Dimer share in a saturated vapour at 1600 K

Problem

An effusion cell holds the pure melt of a model elemental semiconductor A. The vapour above the melt consists of atoms A, with partial pressure p₁, and dimers A₂, with partial pressure p₂. Melt and vapour are in equilibrium at the common temperature T. The data are as follows.

Temperatures: T_a = 1600 K and T_b = 1700 K.
Enthalpy of vaporisation to atoms, per mole of atoms: H₁ = 330 kJ/mol (assumed).
Enthalpy of dissociation A₂ → A + A in the gas, per mole of dimers: D = 270 kJ/mol (assumed).
Partial pressures at T_a: p₁ = 0.5 Pa and p₂ = 0.02 Pa (both assumed).

H₁ and D are taken as constant between T_a and T_b. The gases are ideal, and the chemical potential of the melt is taken to depend on temperature alone. All numerical results below belong to this model.

The dimer share is the mole fraction x = p₂/(p₁ + p₂).

(a) Derive the slope of ln(p₂/p₁) against 1/T, evaluate it, and find the condition under which the dimer share rises on heating.

(b) Find the partial pressures and the dimer share at T_b. Find also the fraction of the effusing atoms that leave the cell bound in dimers, at both temperatures. The orifice is thin-walled, small compared with the mean free path, and small enough to leave the vapour saturated.

(c) Vapour saturated at T_a is led away from the melt and heated to T_b at constant total pressure. No condensed A is present there, and the reaction A₂ ⇌ A + A reaches equilibrium. Find the new dimer share.

(d) Explain the opposite signs of the changes in (b) and (c) by splitting dx/dT for the saturated vapour into a dissociation term and a pressure term.

Solution

(a) Slope and condition

Let μ_c be the molar chemical potential of the melt, and let p° be the standard pressure. For the ideal gases,

μ₁ = μ₁°(T) + RT ln(p₁/p°),
μ₂ = μ₂°(T) + RT ln(p₂/p°).

A dimer contains two atoms, so equilibrium with the melt requires

μ₁ = μ_c and μ₂ = 2μ_c.

The two partial pressures therefore obey

ln(p₁/p°) = (μ_c − μ₁°)/(RT),
ln(p₂/p°) = (2μ_c − μ₂°)/(RT).

Subtraction removes p°:

ln(p₂/p₁) = (μ_c + μ₁° − μ₂°)/(RT).

The Gibbs–Helmholtz relation at fixed pressure is d(μ/T)/d(1/T) = h, where h is the molar enthalpy. Applied to each of the three terms, it gives

d ln(p₂/p₁)/d(1/T) = (h_c + h₁ − h₂)/R.

The two given enthalpies are, by definition,

H₁ = h₁ − h_c and D = 2h₁ − h₂.

Hence h₂ = 2h₁ − D, and the bracket becomes h_c − h₁ + D = −(H₁ − D). The result is

d ln(p₂/p₁)/d(1/T) = −(H₁ − D)/R.

This step uses H₁ and D at the temperature T at which the slope is taken. It doesn't need them to be constant.

With the data,

−(330 kJ/mol − 270 kJ/mol)/(8.314 J/(mol K)) = −7220 K.

Since d(1/T) = −dT/T², the same result reads

d ln(p₂/p₁)/dT = (H₁ − D)/(RT²).

At T_a this equals 0.00282 K⁻¹.

To pass to the dimer share, write r = p₂/p₁, so that x = r/(1 + r). Then dx/dr = 1/(1 + r)², and r/(1 + r)² = x(1 − x). It follows that

dx/dT = x(1 − x)(H₁ − D)/(RT²).

The factor x(1 − x) is positive for a mixture of both species. The dimer share of the saturated vapour therefore rises on heating if H₁ > D, is stationary if H₁ = D, and falls if H₁ < D. In the model H₁ exceeds D, so the share rises.

The condition can also be read from the cost of each species. One mole of atoms costs H₁. One mole of dimers, made from two moles of atoms in the melt, costs 2H₁ − D. The dimer pressure has the steeper relative rise when 2H₁ − D > H₁, which is again H₁ > D.

(b) Saturated vapour at T_b

The same Gibbs–Helmholtz step, applied to each pressure separately, gives

d ln p₁/d(1/T) = −H₁/R,
d ln p₂/d(1/T) = −(2H₁ − D)/R.

With constant H₁ and D these integrate to

p₁(T_b) = p₁(T_a) exp[(H₁/R)(1/T_a − 1/T_b)],
p₂(T_b) = p₂(T_a) exp[((2H₁ − D)/R)(1/T_a − 1/T_b)].

The difference of reciprocal temperatures is

1/T_a − 1/T_b = 3.68 × 10⁻⁵ K⁻¹.

The pressures at T_b are then

p₁ = 0.5 Pa × 4.30 = 2.15 Pa,
p₂ = 0.02 Pa × 5.61 = 0.112 Pa.

The ratio p₂/p₁ goes from 0.0400 at T_a to 0.0522 at T_b, and the dimer share goes from

x(T_a) = 0.0385 to x(T_b) = 0.0496.

For the effusing beam, consider a species of molecular mass m and pressure p. Its number density is p/(kT), where k is the Boltzmann constant. Let v be the velocity component normal to the orifice. The Maxwell distribution gives the number of molecules that cross unit area in unit time:

J = (p/kT) ∫₀^∞ v √(m/(2πkT)) exp(−(m/2)v²/(kT)) dv = p/√(2πmkT).

The dimer has twice the mass of the atom, so J₂/J₁ = r/√2. Each dimer carries two atoms. The fraction y of effusing atoms that are bound in dimers is therefore

y = 2J₂/(J₁ + 2J₂) = √2 r/(1 + √2 r).

This gives y = 0.0535 at T_a and y = 0.0687 at T_b. Since y increases with r, it follows the same condition H₁ > D as the dimer share.

(c) Vapour heated away from the melt

Equilibrium within the gas requires 2μ₁ = μ₂. Define K = p₁²/p₂, which has the unit of pressure. Insertion of the ideal-gas potentials gives

ln(K/p°) = (μ₂° − 2μ₁°)/(RT),

and the Gibbs–Helmholtz relation gives

d ln K/d(1/T) = (h₂ − 2h₁)/R = −D/R.

At T_a the given pressures yield

K(T_a) = (0.5 Pa)²/(0.02 Pa) = 12.5 Pa.

At T_b, with constant D,

K(T_b) = K(T_a) exp[(D/R)(1/T_a − 1/T_b)] = 41.2 Pa.

The total pressure stays at P = 0.5 Pa + 0.02 Pa = 0.520 Pa. With p₁ = (1 − x)P and p₂ = xP, the definition of K becomes

K/P = (1 − x)²/x.

Put κ = K/P. The share then solves x² − (2 + κ)x + 1 = 0. The product of the two roots is 1, so the root below 1 is the physical one:

x = 2/[2 + κ + √(κ² + 4κ)].

At T_b, κ = 79.3 and

x = 0.0123.

This lies below the starting value 0.0385: heating away from the melt lowers the dimer share. The atomic pressure is now 0.514 Pa, which is below the saturation value 2.15 Pa at T_b. The vapour is unsaturated, in agreement with the absence of condensed A.

How does the dimer share change with temperature when the vapour stays over the melt, and how when it is heated away from it? The plot shows x between T_a and T_b for both paths, with H₁ = 330 kJ/mol and D = 270 kJ/mol, and with the total pressure held at 0.520 Pa away from the melt. The curves start from the common value 0.0385 at T_a and separate at once: the share rises over the melt and falls away from it.

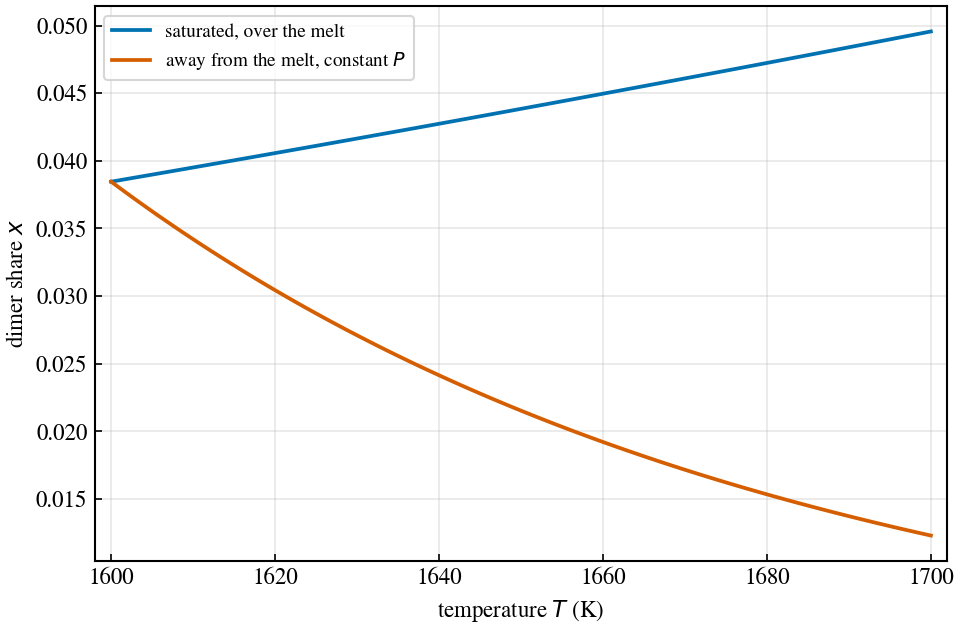

(d) The two contributions

The relation x/(1 − x)² = P/K holds in the saturated vapour as well, because equilibrium with the melt implies 2μ₁ = μ₂. Its logarithmic differential is

[(1 + x)/(x(1 − x))] dx = d ln P − d ln K.

Hence, along any path of equilibrium states,

dx/dT = [x(1 − x)/(1 + x)] (d ln P/dT − d ln K/dT).

The dissociation term is the one with K:

d ln K/dT = D/(RT²).

At constant P it stands alone, and for D > 0 the share falls, as in (c).

Over the melt, P also changes. The relative rise of the total pressure is the average of the two relative rises, weighted with the mole fractions:

d ln P/dT = [(1 − x)H₁ + x(2H₁ − D)]/(RT²) = [(1 + x)H₁ − xD]/(RT²).

The difference of the two terms is

d ln P/dT − d ln K/dT = (1 + x)(H₁ − D)/(RT²).

The factor 1 + x cancels, and the formula of part (a) for dx/dT returns.

At T_a the numbers are

d ln P/dT = 0.0156 K⁻¹,
d ln K/dT = 0.0127 K⁻¹,
dx/dT = 1.04 × 10⁻⁴ K⁻¹.

The pressure term favours dimers and the dissociation term favours atoms. Over the melt the pressure term is the larger one, because H₁ > D. Away from the melt at constant pressure it is absent, so dissociation sets the sign.

Results

Saturated vapour, 1600 K: dimer share 0.0385.
Saturated vapour, 1700 K: dimer share 0.0496.
Vapour heated away from the melt to 1700 K at 0.520 Pa: dimer share 0.0123.